# Optimal field axis for the orbital Zeeman shift of a p electron

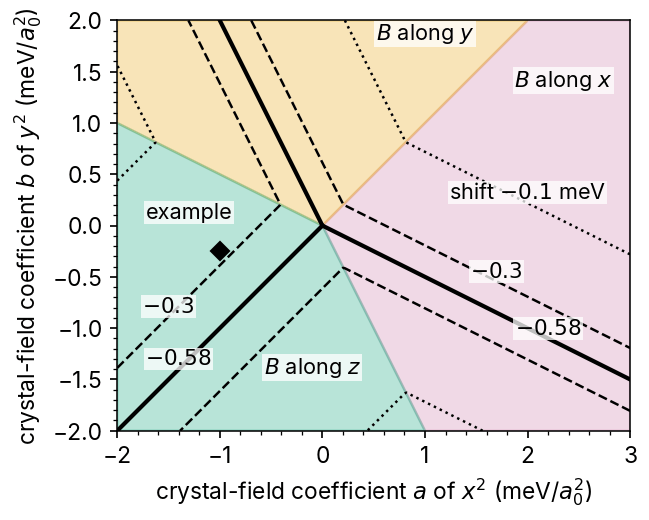

**Figure 1.** Orbital Zeeman shift of the lowest p level at 10 T in the crystal field $V_c=ax^2+by^2-(a+b)z^2$. Colours mark which of the three principal axes gives the largest lowering when $\mathbf B$ lies along it; contours give the shift (meV) for that choice. Solid lines: free-ion value, $-\mu_BB$. Diamond: example discussed in the text. One-shell, spinless model with $\langle r^2\rangle=3.33\,a_0^2$; diamagnetism omitted.

## Selection of the axis

The orbital energies are $E_x=ka$, $E_y=kb$ and $E_z=-k(a+b)$, with $k=\tfrac25\langle r^2\rangle=1.33\,a_0^2$. A field along one axis mixes the two orbitals directed along the other two. The largest lowering is therefore obtained along the axis of the *highest* orbital, which leaves the two lowest, separated by $\Delta$, to mix:

$$\delta E=\tfrac12\left(\Delta-\sqrt{\Delta^2+4\mu_B^2B^2}\right).$$

Each colour boundary is thus a degeneracy of the upper two levels, where two field axes perform equally well. Each solid line is a degeneracy of the lower two, where the full free-ion response survives however strong the crystal field.

At the diamond, $p_x$ is lowest, with $p_y$ and $p_z$ higher by 1 and 3 meV. The background colour there identifies the best axis, and the neighbouring dashed contour fixes the shift closely. A field along $y$ must instead mix $p_x$ with $p_z$ across 3 meV and yields only $-0.11$ meV, less than half as much. A field along $x$ leaves the ground level unshifted at 10 T.

## Effect of reversing the crystal field

Every solid line continues through the origin as a colour boundary. Reversing the sign of $V_c$ therefore exchanges a degenerate lower pair for a degenerate upper pair while preserving the total splitting. The consequence can be read along $a=b$. On the positive side, the dotted contour has its corner at $a=b\approx0.8$ meV$/a_0^2$, where $\Delta=3ka\approx3.2$ meV and the formula returns $-0.10$ meV for a field along either $x$ or $y$. At the opposite point, on the solid line, a field along $z$ gives nearly six times that lowering. The size of the crystal-field splitting alone thus does not determine the degree of quenching; the order of the levels matters as much.

These rankings concern the orbital term without spin–orbit coupling. They would not carry over directly to the hydrogenic $Z=3$ ion whose 2p orbital is used here: its coupling constant, 2.4 meV, is comparable with the splittings on the map.